**Student:** Concentric lamellae bend every layer, and stacked discs bend none. Why would a pore ever choose the rings?

**Lecturer:** Because of the wall. Take a symmetric diblock with period $L_0$ in a pore of radius $R\gg L_0$, with both states at their natural period. Let $\gamma_{AS}$ and $\gamma_{BS}$ be the wall tensions, and $w=|\gamma_{AS}-\gamma_{BS}|$. Discs expose equal areas of A and B, costing $\pi R(\gamma_{AS}+\gamma_{BS})$ per length. Rings expose the preferred block alone, costing $2\pi R\min(\gamma_{AS},\gamma_{BS})$. Rings therefore save $\pi R w$.

**Student:** And the bending bill?

**Lecturer:** Use the energy density $\tfrac K2(\nabla\cdot\mathbf n)^2$, with $\mathbf n$ the layer normal and $K$ a force. For rings $\mathbf n=\hat{\mathbf r}$ and $\nabla\cdot\mathbf n=1/r$, so outside a core of radius $r_c$

$$\int_{r_c}^{R}\frac{K}{2r^2}\,2\pi r\,dr=\pi K\ln\frac{R}{r_c}.$$

Let $E_c\ge 0$ be the core's excess energy per length over flat lamellae. Rings win when $w>w_c$, where

$$w_c=\frac KR\ln\frac{R}{r_c}+\frac{E_c}{\pi R}.$$

**Student:** Could dimensional analysis have told us that?

**Lecturer:** It gives the variables, not the logarithm. Five quantities $(w,R,r_c,K,E_c)$ built from force and length leave three groups: $g=wR/K$, $\rho=R/r_c$ and $e=E_c/(\pi K)$. The energy balance supplies $g_c=\ln\rho+e$.

**Student:** So which term matters?

**Lecturer:** Compare $\ln\rho$ with $e$. Factoring out the larger term gives

$$w_c=\frac{K\ln\rho}{R}\left(1+\frac{e}{\ln\rho}\right)\quad\text{or}\quad w_c=\frac{E_c}{\pi R}\left(1+\frac{\ln\rho}{e}\right).$$

The first suits $e\ll\ln\rho$, the second $e\gg\ln\rho$. Each bracket contains the full correction.

For numbers, take $R=$ 1000 nm and $r_c=$ 20 nm, with assumed model values $L_0=$ 30 nm, $K=$ 2 × 10⁻¹² N and $E_c=$ 10⁻¹¹ N. Then $\ln\rho=$ 3.91 and $e=$ 1.59. Varying one parameter at a time moves the crossover $\ln\rho=e$ as follows.

| Varied | Small side | Large side | Crossover | Model value |
|---|---|---|---|---|
| $R$ | core | bending | $r_c\exp(e)$ | 98.2 nm |
| $r_c$ | bending | core | $R\exp(-e)$ | 204 nm |
| $K$ | core | bending | $E_c/(\pi\ln\rho)$ | 8.14 × 10⁻¹³ N |
| $E_c$ | bending | core | $\pi K\ln\rho$ | 2.46 × 10⁻¹¹ N |

The radius crossover is at 3.27 periods, so the core-dominated side in $R$ violates $R\gg L_0$ in this model. On the large-$r_c$ side, put $t=R-r_c$ with $L_0\ll t\ll R$. Then $\ln\rho=t/R+t^2/(2R^2)+\dots$, and the bending term starts at $Kt/R^2$.

**Student:** But you chose where the core ends. Isn't the crossover just bookkeeping?

**Lecturer:** The split is; the threshold isn't. Moving the boundary to $r_c'$ requires $E_c'=E_c+\pi K\ln(r_c'/r_c)$, which leaves the total unchanged. The invariant length is $\ell=r_c\exp(-e)$, here 4.07 nm, and

$$w_c=\frac KR\ln\frac R\ell .$$

**Student:** Then I'd call it $1/R$ scaling and stop.

**Lecturer:** The logarithm changes the local exponent:

$$\frac{d\ln w_c}{d\ln R}=-1+\frac1{\ln(R/\ell)}.$$

It is −0.818 here and tends to $-1$ as $R\to\infty$. The threshold itself is $w_c=$ 1.10 × 10⁻⁵ N/m.

**Student:** Suppose the wall is weaker than that. Are rings ruled out?

**Lecturer:** At this radius, yes. In a wider pore, no. Set $s=wr_c/K$ and $x=R/r_c$. Rings win when $h(x)=sx-\ln x-e>0$. For $0<s<e$, $h(1)<0$, $h$ is convex and $h\to\infty$, so there is one crossing above $x=1$, at $R_*$. With $y=wR_*/K$ and $\Lambda=\ln[K/(w\ell)]$,

$$y=\Lambda+\ln y=\Lambda+\ln\Lambda+\frac{\ln\Lambda}{\Lambda}+\dots\qquad(\Lambda\gg1),$$

by inserting the right-hand side into itself. An assumed $w=$ 5 × 10⁻⁶ N/m gives $R_*=$ 2580 nm from the root and 2580 nm from the three terms.

Compared with the fixed wall preference $w=$ 5 × 10⁻⁶ N/m, the threshold $w_c$ falls as the pore widens, plotted here for $r_c=$ 20 nm, $K=$ 2 × 10⁻¹² N and $E_c=$ 10⁻¹¹ N. The two meet at $R_*$: discs win to its left, where the threshold lies above $w$, and rings win to its right.

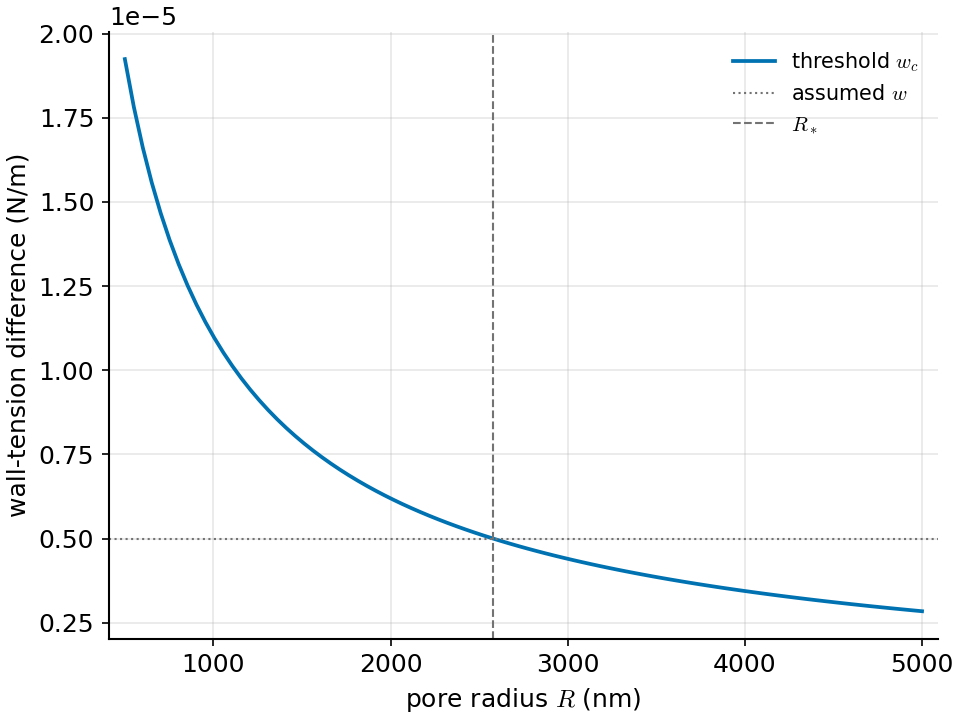

**Student:** And a strong wall?

**Lecturer:** For $e>1$, as here, expanding about $x=1$ gives $R_*\simeq r_c[1+(e-s)/(e-1)]$ as $s$ rises to $e$. For $s\ge e$ the formula leaves no disc window above $r_c$. Since $r_c<L_0$ in this model, that limit is formal: it lies outside $R\gg L_0$.

**Student:** What if the rings don't quite fit?

**Lecturer:** Let the wall impose a displacement $\delta$, with $u(r_c)=0$, $u(R)=\delta$ and compression energy density $\tfrac B2(u')^2$. Minimising gives $(ru')'=0$, hence

$$u=\delta\,\frac{\ln(r/r_c)}{\ln\rho},\qquad \Delta E=\frac{\pi B\delta^2}{\ln\rho},\qquad \Delta w_c=\frac{B\delta^2}{R\ln\rho}.$$

This requires small strain, $|\delta|\ll r_c\ln\rho$. The normals stay radial, so the bending term is unchanged. Mismatch equals bending at $|\delta|=\sqrt{K/B}\,\ln\rho$. With assumed $B=$ 2 × 10⁵ Pa and $\delta=$ 5 nm, that crossover is 12.4 nm and the threshold rises by 1.28 × 10⁻⁶ N/m, to 1.23 × 10⁻⁵ N/m.